# Truncated Kramers–Kronig integrals for $f_1$: limits and scaling

## Problem

The forward scattering factor of an atom has a real part $f_1(E)$ and an absorptive part $f_2(E)\ge 0$, both in electron units, at photon energy $E$. They obey

$$f_1(E)=Z-\frac{2}{\pi}\,\mathcal P\!\int_0^\infty\frac{u f_2(u)}{u^2-E^2}\,du .$$

Absorption data end at $E_m$. The truncated value $f_1^{\rm tr}(E)$ uses the same $Z$ and stops the integral at $E_m$. Assume that $f_2$ does not vanish identically above $E_m$ and that

$$N=\frac{2}{\pi}\int_{E_m}^\infty\frac{f_2(u)}{u}\,du$$

is finite.

1. Bound the error $D=f_1^{\rm tr}-f_1$ for $0<E<E_m$.
2. Find the dimensionless variables of $D$.
3. Derive the limits in photon energy, tail exponent, edge position, tail strength and cut energy, with leading corrections and crossovers.
4. Evaluate a silicon-like model with $Z$ = 14 at $E$ = 92 eV and $E_m$ = 1500 eV, for a tolerance $\eta$ = 0.01 in $f_1$.

**Model tail for part 4.** Above $E_m$ there are two parts, each falling as $u^{-p}$ with assumed exponent $p$ = 2. The L part starts at $E_m$ with assumed height $a_L$ = 0.5. The K part starts at an assumed edge $E_K$ = 1800 eV with assumed height $a_K$ = 4. The numerical results are those of this model.

## Solution 1: the bound

Subtracting the full integral from the truncated one leaves

$$D(E)=\frac{2}{\pi}\int_{E_m}^\infty\frac{u f_2(u)}{u^2-E^2}\,du .$$

The pole at $u=E$ lies below the range of integration, so no principal value is needed. Write the kernel as

$$\frac{u}{u^2-E^2}=\frac1u\,\frac{1}{1-E^2/u^2}.$$

For $u\ge E_m$ the last factor is greater than 1 and at most $1/(1-E^2/E_m^2)$. Since $f_2\ge0$,

$$\boxed{\,N\le f_1^{\rm tr}(E)-f_1(E)\le\frac{N}{1-E^2/E_m^2}\,}$$

The truncated value is too high. Subtracting $N$ from it leaves an excess $D-N$ between zero and

$$W=N\,\frac{E^2/E_m^2}{1-E^2/E_m^2}.$$

**Link to the sum rule.** For bound electrons in the nonrelativistic limit, the Thomas–Reiche–Kuhn rule gives $(2/\pi)\int_0^\infty f_2\,du/u=Z$. Hence

$$N=Z-\frac2\pi\int_0^{E_m}\frac{f_2(u)}{u}\,du ,$$

and the data below the cut determine $N$.

## Solution 2: dimensional analysis

Put $t=u/E_m$, $x=E/E_m$ and $g(t)=f_2(E_mt)$. Then

$$D=\frac2\pi\int_1^\infty\frac{t\,g(t)}{t^2-x^2}\,dt .$$

$D$ is dimensionless and linear in $g$. Its energy dependence enters through $x$ and through ratios such as $r=E_K/E_m$. Scaling all energies by one factor leaves $D$ unchanged.

For a tail $g=a\,t^{-p}$ with $p>0$, one finds $N=2a/(\pi p)$. The substitution $s=t^{-2}$ gives

$$\frac DN=\frac p2\int_0^1\frac{s^{p/2-1}}{1-x^2s}\,ds=\sum_{k=0}^{\infty}\frac{p}{p+2k}\,x^{2k},\qquad 0\le x<1 .$$

For $p=2$ this becomes

$$\frac DN=\Lambda(x^2),\qquad \Lambda(z)=-\frac{\ln(1-z)}{z}.$$

## Solution 3: regimes and crossovers

### Photon energy

**Low energy, $x\to0$.** The series gives

$$\frac DN=1+\frac{p}{p+2}x^2+O(x^4).$$

The leading error is a constant shift, and its first energy-dependent correction is quadratic in $E$.

**Near the cut, $x\to1^-$.** Split $s^{p/2-1}=1-(1-s^{p/2-1})$ in the integral. The first term gives the logarithm. The second tends to $\int_0^1(1-s^{p/2-1})/(1-s)\,ds=\psi(p/2)+\gamma$, where $\psi$ is the digamma function and $\gamma$ is Euler's constant. Thus

$$\frac DN=-\frac p2\left[\ln(1-x^2)+\psi\!\left(\frac p2\right)+\gamma\right]+o(1).$$

For $p=2$ and $\delta=1-x$, the next correction follows from $1-x^2=2\delta-\delta^2$ and $x^{-2}=1+2\delta+O(\delta^2)$:

$$\frac DN=(1+2\delta)\ln\frac1{2\delta}+\frac\delta2+O(\delta^2|\ln\delta|).$$

The error of this tail grows logarithmically, while the upper bound grows as $1/(2\delta)$.

**Crossover.** The width $W$ of the bound equals $N$ when $x^2/(1-x^2)=1$, so

$$E_{1/2}=\frac{E_m}{\sqrt2}.$$

**Beyond the cut, $x>1$.** The pole now lies in the omitted range, and the principal value for $p=2$ is

$$\frac DN=-\frac{\ln(x^2-1)}{x^2}=-\frac{2\ln x}{x^2}+\frac1{x^4}+O(x^{-6}),$$

where the expansion holds for $x\to\infty$. The error changes sign at $x=\sqrt2$. This shows why the bound carries the premise $E<E_m$.

### Tail exponent at fixed $N$ and $x<1$

**Slow decay, $p\to0$.** Expanding $p/(p+2k)=p/(2k)+O(p^2)$ for $k\ge1$ gives

$$\frac DN=1-\frac p2\ln(1-x^2)+O(p^2).$$

The lower bound is approached because the weight moves to high energy.

**Fast decay, $p\to\infty$.** Expanding $p/(p+2k)=1-2k/p+O(p^{-2})$ gives

$$\frac DN=\frac1{1-x^2}-\frac2p\,\frac{x^2}{(1-x^2)^2}+O(p^{-2}).$$

The upper bound is approached because the weight gathers at $E_m$. Neither bound can therefore be improved using $N$, $E$ and $E_m$ alone.

The error curves leave the common value 1 at $x=0$ and spread apart as the photon energy approaches the cut. They show $D/N$ against $x=E/E_m$ for single power-law tails that start at $E_m$ and have the same $N$, together with the two general bounds. At each $x>0$, a larger exponent $p$ moves the error away from the lower bound and towards the upper one.

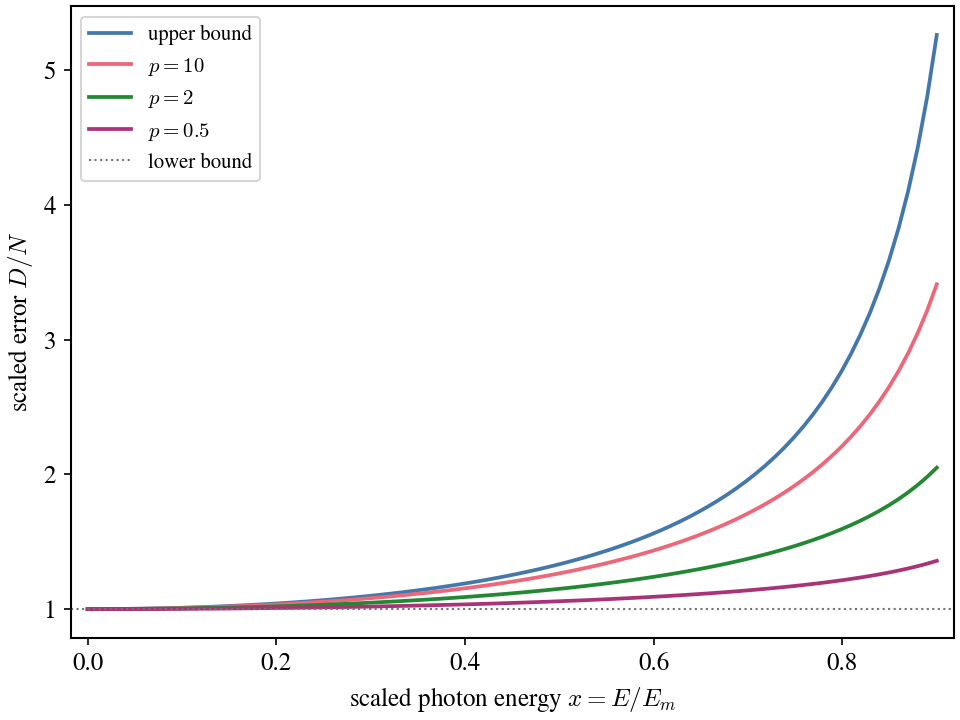

**Crossover.** Equating the leading excesses over 1 from the two regimes gives

$$p_c=\frac{2x^2}{-(1-x^2)\ln(1-x^2)}=2+x^2+O(x^4).$$

### Edge position

Let a tail with $p=2$ start at $E_K=rE_m$, with no absorption between $E_m$ and $E_K$. Replacing the lower limit by $E_K$ gives

$$\frac DN=\Lambda(x^2/r^2),\qquad N\le D\le\frac{N}{1-E^2/E_K^2}.$$

**Distant edge, $r\to\infty$:**

$$\frac DN=1+\frac{x^2}{2r^2}+O(r^{-4}).$$

**Edge close to the cut, $r=1+\varepsilon$ with $\varepsilon\to0^+$:** differentiating $\Lambda$ gives

$$\frac DN=\Lambda(x^2)-2\varepsilon\left[\frac1{1-x^2}-\Lambda(x^2)\right]+O(\varepsilon^2).$$

**Crossover.** For $x$ and $r$ both near 1, the logarithm has the argument $1-x^2/r^2\simeq2[(1-x)+(r-1)]$. Its two terms are equal at $E_K-E_m=E_m-E$.

### Tail strength and tolerance

Both $D$ and $N$ are linear in the tail strength. After subtraction of $N$, the guarantee $W\le\eta$ holds up to

$$E_\eta=E_m\sqrt{\frac{\eta}{N+\eta}} .$$

- Weak tail, $N\ll\eta$: $E_\eta=E_m[1-N/(2\eta)+\dots]$.
- Strong tail, $N\gg\eta$: $E_\eta=E_m\sqrt{\eta/N}\,[1-\eta/(2N)+\dots]$.
- Crossover: $N=\eta$, where $E_\eta=E_m/\sqrt2$.

### Cut energy in the two-part model

Let the cut be a variable $E_c>E$, and assume that the L part keeps its $u^{-2}$ law below $E_m$ down to the cuts considered. With $N_K=a_K/\pi$, define

$$E_\times=E_m\sqrt{a_L/a_K}.$$

Integration gives

$$N(E_c)=\begin{cases}N_K\left(1+E_\times^2/E_c^2\right),&E_c\le E_K,\\[2pt] N_K\,(E_K^2+E_\times^2)/E_c^2,&E_c\ge E_K.\end{cases}$$

For $E_c\ll E_\times$ the omitted L part dominates and $N\propto E_c^{-2}$. For $E_\times\ll E_c<E_K$, $N$ approaches the plateau $N_K$. Above $E_K$ it falls as $E_c^{-2}$ again. The crossovers are $E_\times$ and $E_K$.

If nothing is subtracted, the upper bound itself must not exceed $\eta$. For a solution above $E_K$ this requires

$$E_c\ge\sqrt{E^2+\frac{N_K(E_K^2+E_\times^2)}{\eta}} .$$

## Solution 4: numbers for the silicon-like model

The scaled energy is $x$ = 0.0613, with $x^2$ = 0.00376. The two tail parts have $N_L=a_L/\pi$ and $N_K=a_K/\pi$, and their errors add:

$$D=N_L\Lambda(x^2)+N_K\Lambda(x^2/r^2).$$

| Quantity | Value in electron units |
|---|---:|
| $N_L$ | 0.15915 |
| $N_K$ | 1.27324 |
| Lower bound $N=N_L+N_K$ | 1.43239 |
| Model error $D$ | 1.43436 |
| Upper bound using the known $E_K$ | 1.43633 |
| Upper bound $N/(1-x^2)$ | 1.43780 |

The upper bound using $E_K$ is $N_L/(1-x^2)+N_K/(1-x^2/r^2)$. The order of the four last rows agrees with the derivation.

**Correction.** Subtracting $N$ leaves an excess of 0.00197 in the model, against a guaranteed maximum $W$ = 0.00541. Subtracting the midpoint of the general bounds instead guarantees an absolute error of at most $W/2$ = 0.00270.

**Sum-rule check.** The data below 1500 eV must carry $Z-N$ = 12.6 electrons if the model is to satisfy the sum rule.

**Crossovers.**

- The bound width equals $N$ at $E_{1/2}$ = 1060 eV.
- The exponent crossover is $p_c$ = 2.0038.
- The L and K contributions to $N$ are equal at $E_\times$ = 530 eV.
- After subtraction of $N$, the tolerance is guaranteed up to $E_\eta$ = 125 eV. The photon energy of 92 eV lies below this limit.
- Without subtraction, the same guarantee at 92 eV needs data up to $E_c$ = 2.12 × 10⁴ eV.

**Final answer.** For this model, truncation at 1500 eV makes $f_1$ at 92 eV too high by 1.43436, between the general bounds 1.43239 and 1.43780. Subtracting $N$ brings the error within the tolerance without extending the data.